Radiative-recoil logarithms in the muonium hyperfine splitting

Muonium is an electron of mass m bound to a positive muon of mass M. We derive the terms of its ground-state hyperfine splitting (triplet minus singlet) that have relative order (α/π)²(m/M) and contain L = ln(M/m), and then a three-loop term in L³. At each "Predict", answer before reading on.

1. Premises and conventions

Set ħ and the speed of light to 1, with e² = 4πα. The Fermi energy, defined without anomalous magnetic moments, is

E_F = (8πα/3)|ψ(0)|²/(mM),

where |ψ(0)|² = (m_r α)³/π and m_r = mM/(m + M).

(a) The theory is the quantum electrodynamics of two point leptons, renormalised on shell, with α ≪ 1, m ≪ M and αL ≪ 1.

(b) ΔE is the splitting caused by two exchanged photons with momenta k ≫ m_r α. On the atomic scale this is a contact interaction, given by |ψ(0)|² times the forward amplitude of free particles at rest. Iterations of lower-order potentials are subtracted, since the wave function contains them.

(c) Momenta are Euclidean, with {γ_μ, γ_ν} = 2δ_μν and γ_iγ_j = δ_ij + iε_ijl σ_l. A lepton at rest has p₄ = im and a spinor with γ₄u = u, ūu = 1. The lepton propagator is S(p) = 1/(iγ·p + m), the photon propagator is δ_μν/k², and a vertex is ±ieγ_μ. A graph gives minus the energy shift.

Write K = γ·k, k₄ = kc, c = cos θ and s = sin θ, so that d⁴k = 4πk³s² dk dθ after averaging over spatial directions. The anticommutator gives a contraction rule: γ_βYγ_β equals 4Y, −2Y, 0 or 2Y when Y is a product of 0, 1, 2 or 3 different γ matrices.

2. The recoil integral

The electron absorbs one photon and emits the other, in either order:

T_μν(k) = ū[γ_μS(p + k)γ_ν + γ_νS(p − k)γ_μ]u,

S(p ± k) = [m(1 + γ₄) ∓ iK]/(k² ± 2imk₄).

Since (1 + γ₄)γ_νu = 2δ_ν4 u, the mass term is independent of spin. Spin enters through the totally antisymmetric part of γ_μKγ_ν, with the same sign in both orders. The two reciprocal denominators add to 2/D_m, where D_m = k² + 4m²c². The spin-dependent components are

T_ij = −2k₄ε_ijl σ_l/D_m,  T_4j = −T_j4 = −2(k×σ)_j/D_m,  (1)

with the spatial part of k in the cross product. They satisfy k_μT_μν = 0.

The muon tensor T′ contains M and σ′. It is taken at −k, which reverses its sign and cancels the minus sign of premise (c). The product of the tensors counts the ladder and the crossed graph twice each, so the shift is

(e⁴/2)|ψ(0)|² ∫ d⁴k/(2π)⁴ T_μν(k)T′_μν(k)/k⁴.

Averaging over spatial directions gives

T_μνT′_μν = (8k²/3)(3c² + 2s²) σ·σ′/(D_mD_M),

where 3c² comes from the ij components and 2s² from the 4j and j4 components. The value of σ·σ′ is 1 in the triplet and −3 in the singlet, a difference of 4. Hence

ΔE = (8α/π²) mM E_F ∫ k dk ∫ dθ s²(2 + c²)/(D_mD_M).  (2)

Separate the two masses with

1/(D_mD_M) = (M²/D_M − m²/D_m)/[(M² − m²)k²].

For θ from 0 to π, (1/π)∫ s² dθ/(x² + c²) = √(1 + x²)/x − 1. Writing 2 + c² = (2 − x²) + (x² + c²) then gives

Φ(x) = (1/π)∫ dθ s²(2 + c²)/(x² + c²) = (2 − x²)[√(1 + x²)/x − 1] + 1/2.

Allow a weight W(k) for radiative corrections, with W = 1 so far. Equation (2) becomes

ΔE = (2α/π) E_F [mM/(M² − m²)] ∫ (dk/k) W(k) [Φ(k/2M) − Φ(k/2m)].  (3)

Predict: at small x, Φ = 2/x − 3/2 + O(x²), and at large x it falls to zero. Which term produces a logarithm of the mass ratio?

The constant does. The two 2/x terms combine into (8α/π)E_F m_r ∫ W dk/k². For W = 1 this equals 2E_F ∫ d³k/(2π)³ (4πα/k²)(2m_r/k²), the Coulomb potential iterated with the Fermi contact interaction, and premise (b) removes it. For a weight that depends on k/m and vanishes as k² at small k, it is m_r/m times a quantity with no L.

We can therefore replace Φ by φ(x) = Φ(x) − 2/x, which runs from −3/2 at x = 0 to zero at infinity. Frullani's theorem gives ∫ (dk/k)[φ(k/2M) − φ(k/2m)] = φ(0)L, so for W = 1

ΔE = −3(α/π) E_F [mM/(M² − m²)] L.  (4)

The logarithm builds up in the window m ≪ k ≪ M, where (3) reduces to

ΔE ≈ −3(α/π)(m/M) E_F ∫ W(k) dk/k.  (5)

In this window the amplitudes can be expanded in m/k and k/M. A term (m/k)ⁿ(k/M)ʲ multiplying dk/k with a constant coefficient gives a logarithm when n = j, and it then carries (m/M)ⁿ in addition to the prefactor m/M. If the coefficient contains ln(k/m), the upper end of the window gives L for n ≠ j too, again with the factor (m/M)ⁿ. Logarithms of first order in m/M thus need n = 0 and, if the weight contains no ln(k/m), also j = 0.

One more power of α can enter in an exchanged photon, on the electron line or on the muon line. We take these in turn, in the unit

E₂ = E_F (α/π)²(m/M).

Below, "const" means a number independent of M/m as m/M → 0.

3. The running coupling

Electron loops divide each photon propagator by 1 − Π, where the one-loop vacuum polarisation is

Π(k) = (2α/π) ∫₀¹ dz z(1 − z) ln[1 + z(1 − z)k²/m²].

The running coupling is α/(1 − Π). With two photons,

W = (1 − Π)⁻² = 1 + 2Π + 3Π² + …  (6)

Put t = ln(k/m). The integrals of z(1 − z) and of z(1 − z) ln[z(1 − z)] are 1/6 and −5/18, so for k ≫ m

Π → (α/3π)(2t − 5/3).  (7)

Predict: insert W = 2Π in (5) and integrate from t = 0 to t = L. Are the coefficients of L² and L both settled?

The integral gives E₂[−2L² + (10/3)L]. Moving the lower limit by a number of order one changes the constant. At the upper limit, however, Π is proportional to L, so moving that limit changes the coefficient of L. The double logarithm is settled, while the single one needs the shape of φ near k = M.

Return to (3). The integral of 2Πφ(k/2m) dk/k converges and does not contain M, so it goes into const. In the other term write φ as a step plus a remainder χ. The step equals −3/2 for x < x₀ and zero above. Choose x₀ so that ∫ χ dx/x = 0.

Differentiation shows that an antiderivative of φ(x)/x is

G(x) = (3/2) ln[(x + √(1 + x²))/x] + 2[1 − √(1 + x²)]/x + x[x − √(1 + x²)]/2.

At small x it approaches −(3/2) ln x, and G(∞) = (3/2) ln 2 − 9/4. The condition on x₀ is G(∞) − G(ε) = −(3/2) ln(x₀/ε) as ε → 0, which gives

ln(2x₀) = 3/2.

The step therefore ends at k = 2Mx₀, that is, at t = L + 3/2.

The remainder χ is concentrated at k of order M, where t = L + ln 2x. The part of Π proportional to L multiplies ∫ χ dx/x = 0, and the rest gives a constant. The difference between Π and its limit (7) dies away for k ≫ m and also gives a constant. Thus

ΔE_pol/E₂ = −2 ∫ (2t − 5/3) dt + const,  t from 0 to L + 3/2,

= −2(L + 3/2)² + (10/3)(L + 3/2) + const

= −2L² − (8/3)L + const.  (8)

The upper end has added −6L to the (10/3)L found before.

The contribution to ΔE_pol/E₂ per unit t, 4(π/α)Πφ(k/2M), is plotted for an assumed mass ratio M/m = 200, together with the form −2(2t − 5/3), cut off by the step, that gives (8). The full curve follows this line inside the window, turns over above k = M and dies away beyond the step. The strip under the line between t = L and t = L + 3/2 supplies the −6L, while the areas of the two curves differ only by a term in const.

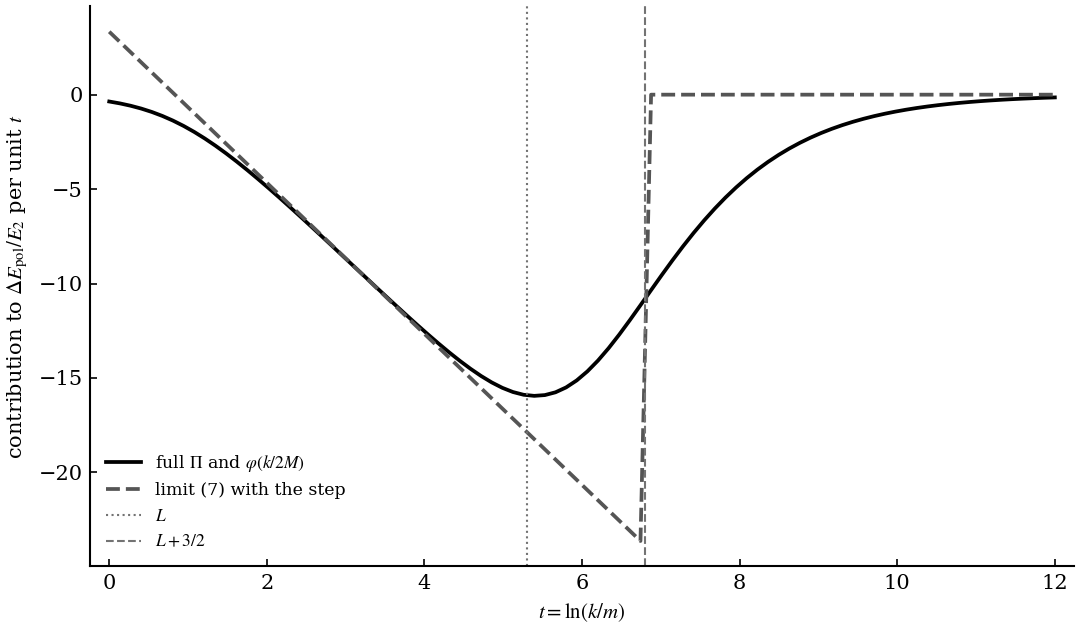

4. The electron line

Now let the electron emit and reabsorb a further photon. By the power counting after (5), we need its tensor at leading order in m/k. The operator product expansion, valid for k ≫ m, expresses this through bilinears of the electron field without derivatives. Of the spin-dependent ones, the tensor bilinear flips chirality and costs a factor m/k, which leaves the axial current. The tensor (1) is therefore multiplied by

W = Cg.

Here C is the short-distance coefficient of the axial current and g is its matrix element in an electron at rest, both normalised to 1 at lowest order. We regulate the added photon by a factor in its propagator, the same in C and g. This preserves the Ward identity.

Predict: a term ln(k/m) in Cg would change the double logarithm in (8). Will there be one?

To find C, set the electron mass and its external momentum to zero. Take k along axis 4 with unit length, and μ = 1, ν = 2, so that the lowest-order structure is Γ = γ₁γ₄γ₂. Let the added photon have momentum r, and put q = k + r, R = γ·r, Q = γ·q. The self-energy graph, the two vertex graphs and the graph whose photon spans both vertices are the four terms of

X = (γ_βR⁻¹γ₁ + γ₁K⁻¹γ_β) Q⁻¹ (γ_βK⁻¹γ₂ + γ₂R⁻¹γ_β).

Their common factor is +e², since the two new vertices give −e² and the two new lepton propagators give (−i)². The crossed order receives the same relative correction.

The same photon attached across the axial current gives γ_βR⁻¹ΓR⁻¹γ_β, which averages to Γ/r² by the contraction rule. This part belongs to g and is subtracted. The external-leg factors cancel in the same subtraction, leaving

(C − 1)Γ = e² ∫ d⁴r/(2π)⁴ (X − Γ/r²)/r².

For this integral let c and s refer to the angle between r and k, so that q² = 1 + 2rc + r². Apply the contraction rule and average over directions perpendicular to k, which replaces each of r₁², r₂², r₃² by r²s²/3. The coefficients of Γ in X are

self-energy: −2(1 + rc)/q²,

each vertex: 2(rc + r² − 2r²s²/3)/(r²q²),

spanning photon: 2(1 + rc − 2s²/3)/(r²q²).

Adding them, the coefficient of Γ in r²X − Γ is

1 + [2rc(1 − r²) − (4/3)s²(1 + 2r²)]/q².

Now average over θ with the weight (2/π)s². Chebyshev polynomials of the second kind are orthonormal with this weight, and 1/q² is their generating function. For r < 1 this gives ⟨c/q²⟩ = −r/2 and ⟨s²/q²⟩ = (3 − r²)/4. For r > 1, replace r by 1/r in these two results and divide by r². The average is

f(r) = −(8/3)r² + (5/3)r⁴ for r < 1,

f(r) = −4/(3r²) + 1/(3r⁴) for r > 1.

It vanishes at both ends, so the integral converges:

C − 1 = (α/2π) ∫ f dr/r = (α/2π)(−4/3 + 5/12 − 2/3 + 1/12) = −3α/(4π).  (9)

Predict: the Ward identity keeps the matrix element of the vector current equal to 1. Does g also stay at 1?

For an electron on its mass shell, the correction to a vertex Y at zero momentum transfer is

−e² ∫ d⁴r/(2π)⁴ γ_βS(p + r)YS(p + r)γ_β/r².

By the Ward identity the external-leg factor cancels this correction for Y = γ₄. Hence g − 1 is the relative correction for Y = Γ minus that for Y = γ₄.

Combine the denominators with a Feynman parameter z, of weight 2z dz, and shift r → r − zp. The denominator becomes (r² + z²m²)³. Each propagator numerator becomes m(1 + yγ₄) − iR, with y = 1 − z.

The term quadratic in R averages to −r²Y for both vertices and drops out of the difference, taking the ultraviolet divergence with it. For the rest use ∫ d⁴r/(2π)⁴ (r² + z²m²)⁻³ = 1/(32π²z²m²). The relative correction is −(α/4π) ∫ N dz/z, where N is defined between the spinors by

γ_β(1 + yγ₄)Y(1 + yγ₄)γ_β = NY.

Both choices of Y commute with γ₄, so the product inside the contraction is (1 + y²)Y + 2yγ₄Y. The contraction rule gives

N = 2(1 + y²) for Y = Γ,

N = −2(1 + y²) + 8y for Y = γ₄.

The difference is 4(1 − y)² = 4z², so the infrared divergence at z = 0 cancels as well:

g − 1 = −(α/4π) ∫₀¹ 4z dz = −α/(2π).  (10)

Thus g differs from 1, and neither factor contains ln(k/m). The order-α part of W is the constant −(3/4 + 1/2)α/π = −(5/4)α/π. With a constant weight, the ends of the window affect const alone, and (5) gives

ΔE_el/E₂ = (−3)(−5/4)L + const = (15/4)L + const.  (11)

5. The muon line and the muon loop

Predict: the muon has an anomalous moment κ of order α. Does it multiply the logarithm (4) by 1 + κ?

In the window k ≪ M the low-energy theorem of Low, Gell-Mann and Goldberger applies to the muon. Through first order in k, the order that produced (5), its tensor is given by the tree graphs with the physical charge, mass and magnetic moment.

Define γ_μν = [γ_μ, γ_ν]/2 and Σ_μ = γ_μν k_ν. The absorbing vertex becomes γ_ν + (iκ/2M)Σ_ν, and the emitting one γ_μ − (iκ/2M)Σ_μ. Use KΣ_ν = Kk_ν − k²γ_ν and Σ_μK = k²γ_μ − k_μK. Terms proportional to k_μ or k_ν vanish against the electron tensor and can be dropped. The spin-dependent numerator linear in κ is then

(iκ/2M)[2M(δ_μ4 Σ_ν − δ_ν4 Σ_μ) + 2ik²γ_μν].

In the crossed order the last term changes sign. Adding the two orders with their denominators gives

δT′_μν = 2iκ ū(δ_μ4 Σ_ν − δ_ν4 Σ_μ + 2k₄γ_μν)u/D_M.

The spinor expectation values are iε_ijl σ_l for γ_ij, i(k×σ)_j for Σ_j, and zero for γ_4j. Comparison with (1) shows that δT′_ij = 2κT′_ij and δT′_4j = κT′_4j. The angular factor 3c² + 2s² therefore gains κ(6c² + 2s²) = κ(2 + 4c²), and Φ gains κ times

(2 − 4x²)[√(1 + x²)/x − 1] + 2 = 2/x + O(x).

The constant term is absent, so the muon line gives no logarithm at this order.

A muon loop in an exchanged photon gives Π with M in place of m. In the window this is of order k²/M². Multiplied by Φ, it starts at first order in k/M and gives no logarithm either.

6. The two-loop result

Predict: which contributions make up the coefficient of L?

They are the electron loop (8) and the electron line (11), with −8/3 + 15/4 = 13/12. Under premises (a) to (c), the part of ΔE of relative order (α/π)²(m/M) is

ΔE₂ = E_F (α/π)²(m/M) [−2L² + (13/12)L + const].  (12)

7. Three loops and a numerical illustration

Predict: what is the highest power of L when two electron loops are inserted in the exchanged photons, and what is its sign?

Both loops can sit in the first photon, both in the second, or one in each. This is the term 3Π² of (6). By (7) its leading part is 3(α/3π)²(2t)² = (4/3)(α/π)²t². Moving the upper end of the window by a number of order one changes the integral of t² at order L², so (5) fixes the cubic term. These graphs give

ΔE₃ = −3(α/π)(m/M)E_F × (4/3)(α/π)² ∫ t² dt,  t from 0 to L,

= −(4/3)L³ E_F (α/π)³(m/M),  (13)

up to terms of order L² in place of L³. The ratio of (13) to the double logarithm in (12) is (2/3)(α/π)L.

Take a model muonium atom with the electron's mass for m, 1/α = 137.036 and an assumed mass ratio M/m = 200. For this model L = 5.298. Dividing energies by Planck's constant, E_F corresponds to 4.60 GHz and E₂ to 124 Hz. The two-loop logarithms are

double logarithm, −2L²: -6971 Hz,

electron loop, −(8/3)L: -1754 Hz,

electron line, (15/4)L: 2467 Hz.

Their sum is −6.26 kHz. At three loops the unit E_F(α/π)³(m/M) corresponds to 0.288 Hz, and −(4/3)L³ = −198. The cubic term (13) is thus 0.82 percent of the double logarithm, and it shifts the splitting of the model atom by −57.2 Hz.